# Finding the shear modulus of a stressed crystal

A transverse wave tilts the lines of material that lie along its direction of travel. A tilt of small slope $h$ also lengthens such a line, by the fraction $h^2/2$. In a crystal under a normal stress $\sigma$ along that line (tension positive), the lengthening costs an energy $\tfrac12\sigma h^2$ per volume, on top of the elastic energy $\tfrac12 C h^2$ of the shear itself. The wave therefore feels the stiffness

$$
K = C + \sigma ,
$$

where $C$ is the shear modulus defined as the curvature of the energy with respect to Lagrangian strain. This strain is built from changes in squared length. It already includes the lengthening $h^2/2$, so the work of the stress on it is kept out of $C$. The figure shows $K$ for a triclinic model crystal with prescribed interatomic forces. One wave travels along $x$ and is polarized along $y$; the other has these directions exchanged. Both involve the same modulus $C$.

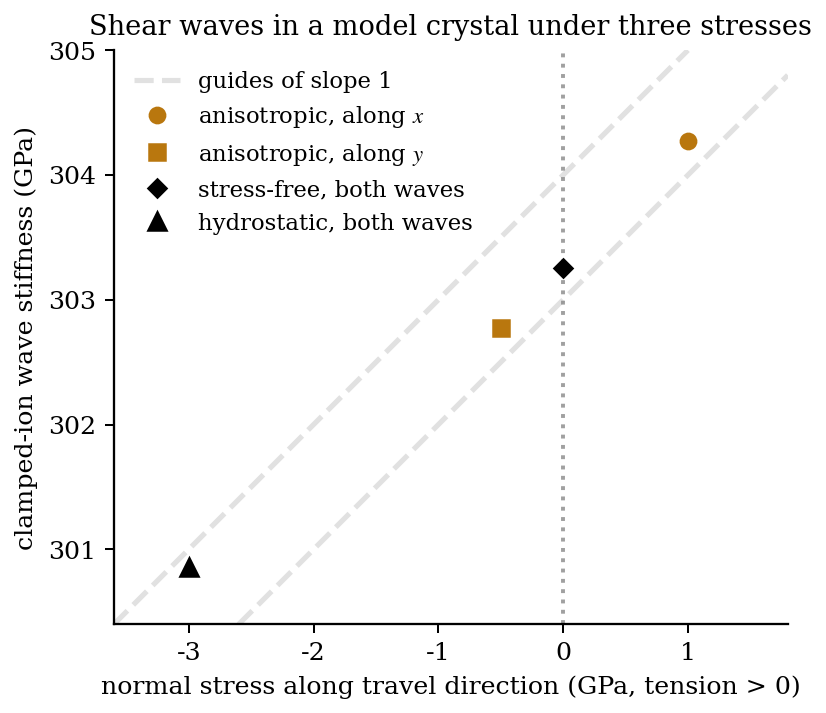

$C$ itself is not plotted, but it can be constructed. Since $K$ changes one for one with $\sigma$ at fixed $C$, move a marker parallel to the dashed guides until it meets the dotted line. The height there is $C$.

Start with the orange markers, which belong to one and the same stressed crystal. The circle moves down and to the left, the square up and to the right:

$$
304.3 - 1.0 = 303.3\ \text{GPa}, \qquad 302.8 + 0.5 = 303.3\ \text{GPa}.
$$

Two waves of different stiffness give one modulus. Their difference in height is entirely the difference between the normal stresses along $x$ and $y$.

Now do the same for the black triangle, the crystal under hydrostatic pressure. It sits slightly below the upper guide, so its modulus lies equally far below the point where that guide crosses the dotted line. Read off this height and compare it with the diamond, which needs no shift.

Your estimate should lie about 0.6 GPa above the diamond, although the triangle itself lies about 2.4 GPa below it. The direct contribution of the stress, $-3$ GPa, outweighs the gain in $C$. Whether the crystal counts as stiffer or softer thus depends on the modulus meant: shear the compressed crystal slightly and measure the change in stress, and you obtain the triangle's own height, not $C$. Nor does the gain in $C$ come from atoms being pushed closer together. In the model, the stress is set by adjusting the tensions in the bonds, while the cell volume stays the same.

All these are clamped-ion values: the two sublattices are made to move together in an imposed wave pattern. Letting them shift against each other would lower the stiffnesses of both orange markers by about 9.7 GPa, but would leave the gap between them unchanged.